# Poles of the finite square well: limits and scaling

## Statement

A particle of mass $m$ moves in a potential equal to $-V_0<0$ for $|x|<a$ and zero outside. Let $E=\hbar^2k^2/2m$, $k_0^2=2mV_0/\hbar^2$ and $q^2=k^2+k_0^2$. An incident wave $e^{ikx}$ emerges as $t\,e^{ikx}$, and continuity of $\psi$ and $\psi'$ at $x=\pm a$ gives

$$t(k)=\frac{e^{-2ika}}{D},\qquad D=\cos 2qa-i\,\frac{q^2+k^2}{2qk}\sin 2qa .$$

**Dimensions.** The five quantities $m,V_0,a,\hbar,k$ form two independent dimensionless groups, $w=ka$ and $z_0=k_0a$. Poles therefore lie at $k=w(z_0)/a$, and a shallow well, a narrow well and a light particle are the same limit $z_0\to0$.

Write $z=qa$ and $w=is$, so that $z^2+s^2=z_0^2$. A pole is *bound* for $s>0$, *virtual* for $s<0$ and *resonant* for $\operatorname{Re}w\neq0$. Resonances form pairs $w,-w^*$; formulas refer to the member with $\operatorname{Re}w>0$.

**Trajectories.** The poles fall into families $n=0,1,2,\dots$ of parity $(-1)^n$. Put $p=n\pi/2$.

- Family $0$ is one pole, bound at every depth.
- Family $1$ is one pole. It rises from $-i\infty$, passes $k=-i/a$ at $z_0=1$ without meeting a partner, and becomes bound at $z_0=\pi/2$.
- Each family $n\ge2$ begins as a resonance pair below the line $\operatorname{Im}k=-1/a$. The pair merges at $k=-i/a$ when $z_0=Z_n$ and splits into two virtual poles. One of them crosses $k=0$ at $z_0=p$ and becomes bound.

The merger is fixed by

$$g(Z_n)=p,\qquad g(u)=\sqrt{u^2-1}+\arcsin\frac1u . \tag{1}$$

Equivalently, $Z_n^2=z^2+1$, where $z>0$ solves $z\tan z=-1$ (even) or $\tan z=z$ (odd).

**Limits.**

(A) For $z_0\to0$ and $n=0$,

$$s=z_0^2-\tfrac23z_0^4+O(z_0^6).$$

The leading decay constant $s/a=2mV_0a/\hbar^2$ depends on depth and width through their product.

(B) For $z_0\to0$ at fixed $n\ge1$, with $\Lambda=\ln(2/z_0)$,

$$w=\frac{(n-1)\pi}{2}\left(1+\frac1\Lambda\right)-i\left(\Lambda+\ln\Lambda+\frac{\ln\Lambda}{\Lambda}\right)+O\!\left(\frac{\ln^2\Lambda}{\Lambda^2}\right).$$

(C) For $z_0\to\infty$ at fixed $n$,

$$z=\frac{(n\pm1)\pi}{2}\,\frac{z_0}{z_0\pm1}+O(z_0^{-3}),\qquad s\simeq\pm z_0 .$$

The upper sign is the bound pole, whose $q$ to this order is that of a hard-walled box of half-width $a+1/k_0$. The lower sign is its virtual partner ($n\ge2$).

(D) For $n\to\infty$ at fixed $z_0$, with $L=\ln(2p/z_0)$,

$$w=p-\frac{L+z_0^2/2}{p}-iL+O(L^2/p^2).$$

(E) Near the threshold ($n\ge1$, $\delta=z_0-p$) and near the merger ($n\ge2$), respectively,

$$s=p\,\delta+\left(1-\tfrac12p^2\right)\delta^2+O(\delta^3),\qquad (1+s)^2\simeq\frac{2(Z_n^2-1)}{Z_n}(z_0-Z_n).$$

(F) For $n\to\infty$ at fixed $X=p(z_0-p)$, threshold and merger lie on one scaling curve:

$$s+\frac{s^2}{2}=X+\frac{X^2-s^3/6-s^4/8}{p^2}+O(p^{-4}).$$

## Proof of the trajectories

Set $z=z_0\cos\theta$ and $s=z_0\sin\theta$. Since $D$ is even in $z$, it suffices to take the strip $|\operatorname{Re}\theta|\le\pi/2$, which covers the whole $k$ plane. Substitution gives

$$D=\frac{\sin2(\theta-z)}{\sin2\theta},$$

so the poles obey

$$z=z_0\cos\theta=p+\theta . \tag{2}$$

At $z=0$ one has $D=1+s$, so a root with $z=0$ is a pole just when $z_0=1$ and $s=-1$. Equation (2) gives $s=z\tan z$ for even $n$ and $s=-z\cot z$ for odd $n$. These are the conditions for joining $\cos qx$ and $\sin qx$ to an outgoing wave, which fixes the parity.

**Real $\theta$.** The function $z_0\cos\theta-\theta$ is concave, with end values $\pi/2$ and $-\pi/2$. For $z_0>1$ it has an interior maximum $g(z_0)$ at $s=-1$, and $g$ increases from $g(1)=\pi/2$. Inside the interval the function therefore equals $p$ once for $n=0$, once for $n=1$ if $z_0>1$, and twice for $n\ge2$ if $z_0>Z_n$.

The double root is (1), and $s=-1$ in the parity conditions gives its two equivalent forms. A root passes $\theta=0$ at $z_0=p$, where the factor $\sin2\theta$ makes the residue of $t$ vanish.

**Complex $\theta$.** Put $\theta=-\varphi-i\rho$ with $\rho>0$; negative $\rho$ gives the mirror pole. The imaginary and real parts of (2) yield

$$\sin\varphi=\frac{\rho}{z_0\sinh\rho},\qquad H\equiv z_0\cosh\rho\cos\varphi+\varphi=p,\qquad w=(p-\varphi)\tanh\rho-i\rho\coth\rho . \tag{3}$$

Hence $\operatorname{Im}w<-1$. The angle $\varphi$ decreases with both $\rho$ and $z_0$, and $\partial H/\partial\varphi=1-\rho\coth\rho<0$, so $H$ increases with both.

As $\rho$ grows, $H$ rises without bound. It starts from $g(z_0)$ if $z_0\ge1$, and from $\pi/2$, at $\varphi=\pi/2$, if $z_0<1$. Each $n\ge2$ thus has one pair for $z_0<Z_n$, with $\rho\to0$ and $w\to-i$ as $z_0\to Z_n$. For $n=1$ and $z_0<1$ the root has $\varphi=\pi/2$ and lies on the negative imaginary $k$ axis.

## Proof of the limits

**(A)** Iterating (2) gives $\theta=z_0-z_0^3/2+O(z_0^5)$. Insert this in $s=z_0\sin\theta$.

**(B) and (D)** With $\eta=i\theta$, equation (2) becomes

$$z=p-i\ln\frac{2z}{z_0}+i\ln\left(1+e^{-2\eta}\right),\qquad w=z-z_0e^{-\eta}.$$

For $z_0\to0$ the terms containing $e^{-\eta}$ are $O(z_0^2)$. Starting from $z\simeq-i\Lambda$, one iteration gives $z\simeq p-\pi/2-i(\Lambda+\ln\Lambda)$, and a second gives (B).

For $n\to\infty$, start from $z\simeq p$. Two iterations give $p-iL$ and then $p-L/p-iL$. Subtracting $z_0e^{-\eta}\simeq z_0^2/(2p)$ gives (D).

**(C)** Here $\theta=\pm\arccos(z/z_0)=\pm(\pi/2-z/z_0)+O(z_0^{-3})$, which makes (2) linear in $z$.

**(E)** Differentiating (2) gives $d\theta/dz_0=\cos\theta/(1+s)$, so for either parity

$$\frac{ds}{dz_0}=\frac{s+z_0^2}{z_0(1+s)} .$$

At $s=0$, $z_0=p$, the first derivative is $p$ and the second is $2-p^2$. Near the merger, $(1+s)\,ds\simeq(Z_n^2-1)\,dz_0/Z_n$, which integrates to the square-root law.

**(F)** Write (2) as $\sqrt{z_0^2-s^2}-\arcsin(s/z_0)=p$ and expand at fixed $s$:

$$z_0(z_0-p)=s+\frac{s^2}{2}+\frac{s^3/6+s^4/8}{z_0^2}+O(z_0^{-4}).$$

The left side equals $X+X^2/p^2$, which gives (F).

## Crossovers

For $n=0$, the asymptotes $s=z_0^2$ and $s=z_0$ cross at $z_0=1$. Regimes (B) and (D) differ in whether the logarithm or $p$ dominates $z$, so they exchange at $\Lambda\sim p$.

At leading order (F) gives $s=-1\pm\sqrt{1+2X}$. The threshold is at $X=0$ and the merger at $X=-1/2$. Below the merger $w=\sqrt{-1-2X}-i$, so the real part of the pole energy, proportional to $\operatorname{Re}w^2=-2(1+X)$, changes sign at $X=-1$.

Each curve of $X$ against $s$ has a single minimum, the merger at $s=-1$, from which two virtual poles move apart as the well deepens; the right-hand one becomes bound at $X=0$. The curves are the exact solutions of (2) on the imaginary $k$ axis for $n=2,3,4$, drawn with the parabola $X=s+s^2/2$ that (F) gives for $n\to\infty$. Already for $n=2$ the minimum lies at $X=$ -0.53, close to the limiting value $-1/2$.

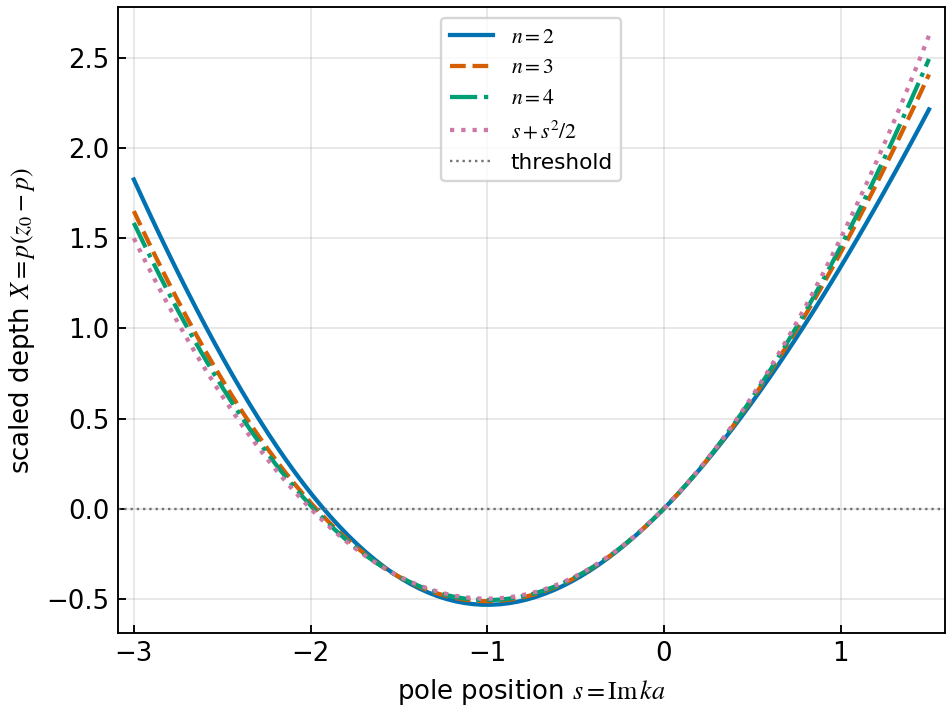

Setting $s=-1$ in (F) gives

$$Z_n=p-\frac1{2p}-\frac{7}{24p^3}+O(p^{-5}). \tag{4}$$

Both poles are therefore virtual over a range of depths

$$\Delta V_0=\frac{\hbar^2(p^2-Z_n^2)}{2ma^2}=\frac{\hbar^2}{2ma^2}\left[1+\frac1{3p^2}+O(p^{-4})\right].$$

## Leaky modes of a nitride slab

Model a Si₃N₄ slab of thickness $d=2a$ in unbounded SiO₂ by lossless, nonmagnetic media with assumed indices $N_1=$ 2.0 (core) and $N_2=$ 1.45 (cladding). The vacuum wavelength is $\lambda=$ 1550 nm, and $K=2\pi/\lambda$. All numbers below belong to this model.

A transverse-electric field $\mathcal E(x)e^{i(\beta y-\omega\tau)}$, with $\tau$ the time, obeys $\mathcal E''+(N^2K^2-\beta^2)\mathcal E=0$, where $N$ is the local index. Both $\mathcal E$ and $\mathcal E'$ are continuous. This is the well problem with

$$\beta^2=N_2^2K^2-\frac{w^2}{a^2},\qquad z_0=\frac{d}{d_0},\qquad d_0=\frac{\lambda}{\pi\sqrt{N_1^2-N_2^2}} .$$

Bound poles are guided modes and resonances are leaky modes. For $\operatorname{Re}\beta>0$, the power attenuation coefficient is

$$\alpha=2\operatorname{Im}\beta=\frac{2\operatorname{Re}w\,|\operatorname{Im}w|}{a^2\operatorname{Re}\beta}.$$

The fundamental mode crosses from (A) to (C) at $d_0=$ 358 nm. At $d=$ 100 nm, equation (2) gives $s=$ 0.0742, against 0.0739 from (A). At $d=$ 3000 nm it gives $z=$ 1.403, against 1.403 from (C).

Mode $n$ is cut off at $d=pd_0$, and for $n\ge2$ its leaky pair exists for $d<Z_nd_0$. In the window between these thicknesses $\beta$ is real and the field grows away from the slab.

| $n$ | $Z_n$ | Merger (nm) | Cutoff (nm) | Window (nm) | Window from (4) (nm) |
|---|---|---|---|---|---|
| 2 | 2.972 | 1064 | 1125 | 60.9 | 60.4 |
| 3 | 4.603 | 1649 | 1688 | 39.1 | 39.0 |
| 4 | 6.202 | 2222 | 2250 | 28.9 | 28.9 |

Equations (2) and (3) give the following path for $n=2$; on the imaginary axis the upper pole is listed.

| $d$ (nm) | $X$ | Type | $w$ | $\operatorname{Re}\beta/K$ | $\alpha$ (1/µm) |
|---|---|---|---|---|---|
| 800 | -2.85 | leaky | 1.804 − 1.203 i | 1.340 | 5.00 |
| 1000 | -1.10 | leaky | 0.954 − 1.042 i | 1.474 | 1.33 |
| 1050 | -0.66 | leaky | 0.458 − 1.009 i | 1.512 | 0.547 |
| 1100 | -0.22 | virtual | -0.246 i | 1.454 | 0 |
| 1200 | 0.66 | guided | 0.547 i | 1.467 | 0 |

The sign change of $\operatorname{Re}w^2$ next to the merger, where $\operatorname{Re}\beta^2=N_2^2K^2$, lies at $d=$ 985 nm. The leading estimate $X=-1$ places it at 1011 nm.

Just below the merger, (E) gives

$$\operatorname{Re}w\simeq\sqrt{2(Z_2^2-1)\left(1-\frac{d}{Z_2d_0}\right)},$$

which is 0.460 at $d=$ 1050 nm. The attenuation therefore vanishes as the square root of the distance to the merger thickness, which lies 60.9 nm below cutoff.